# Zone-centre error and width of a defect band

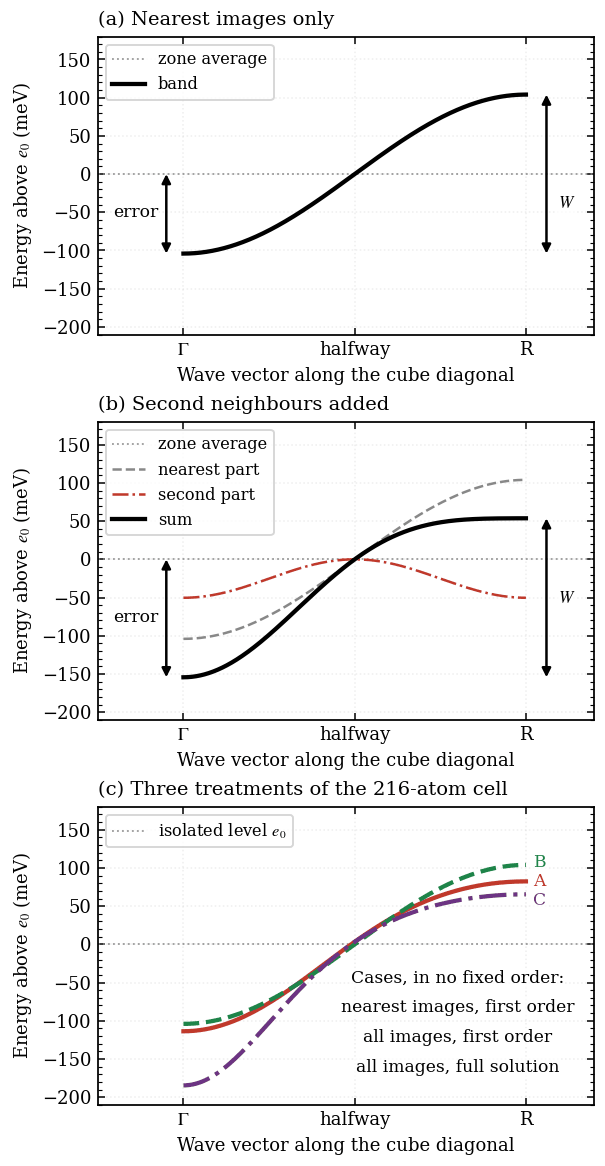

**Figure 1.** Band formed by a deep donor level (binding energy 0.30 eV) and its periodic images in a cubic 216-atom silicon cell, from the zone centre Γ to the zone corner R. The model uses a short-range potential and one isotropic electron mass. Energies are relative to the isolated level $e_0$; $W$ is the full bandwidth, and "error" is the distance of Γ from the zone average. (a) Coupling to the six nearest images. (b) Coupling to the twelve second neighbours added. (c) Three treatments: first order in the coupling with nearest images or all images, and the full solution with all images.

A supercell calculation sampled only at Γ reports the left end of the band instead of its average. With nearest images alone (Fig. 1a), the band extends equally far above and below the average, so the error is $W/2$. Second neighbours break this symmetry (Fig. 1b). From Γ to R the phase between nearest images reverses, but second neighbours are two steps apart and return to the same phase. Their contribution (red) therefore lowers both ends equally: the error arrow lengthens by the depth of the red curve at Γ, while the $W$ arrow keeps its length from Fig. 1a. The width stays fixed only while R remains the top of the band, which requires a second-neighbour coupling below one quarter of the nearest one. The nearly flat black curve at R shows how close this case is to that limit.

The symmetry test also identifies the nearest-image curve in Fig. 1c: only B ends equally far from $e_0$ on both sides. The other two differ in how they treat the orbital tails. In the full solution, the tails shorten as the level deepens, weakening the downward shift at Γ, and lengthen as it rises, strengthening the upward shift at R. Both ends thus lie higher than in first order, which makes A the full solution and C its first-order counterpart. At Γ, including the distant images lowers the level by about 80 meV (B to C), and solving fully raises it again by about 70 meV (C to A). The simplest treatment lands near the full one because two large corrections nearly cancel.

This agreement does not restore the factor of one half. Curve A runs from about −114 to +82 meV, a width of 196 meV. Its zone average lies 6 meV above $e_0$, so the error has magnitude $114+6=120$ meV, or 0.61 of the width. That ratio belongs to the isotropic model: with silicon's six anisotropic conduction valleys, the full solution gives about 0.52, although the donor is too deep for that estimate to be more than indicative.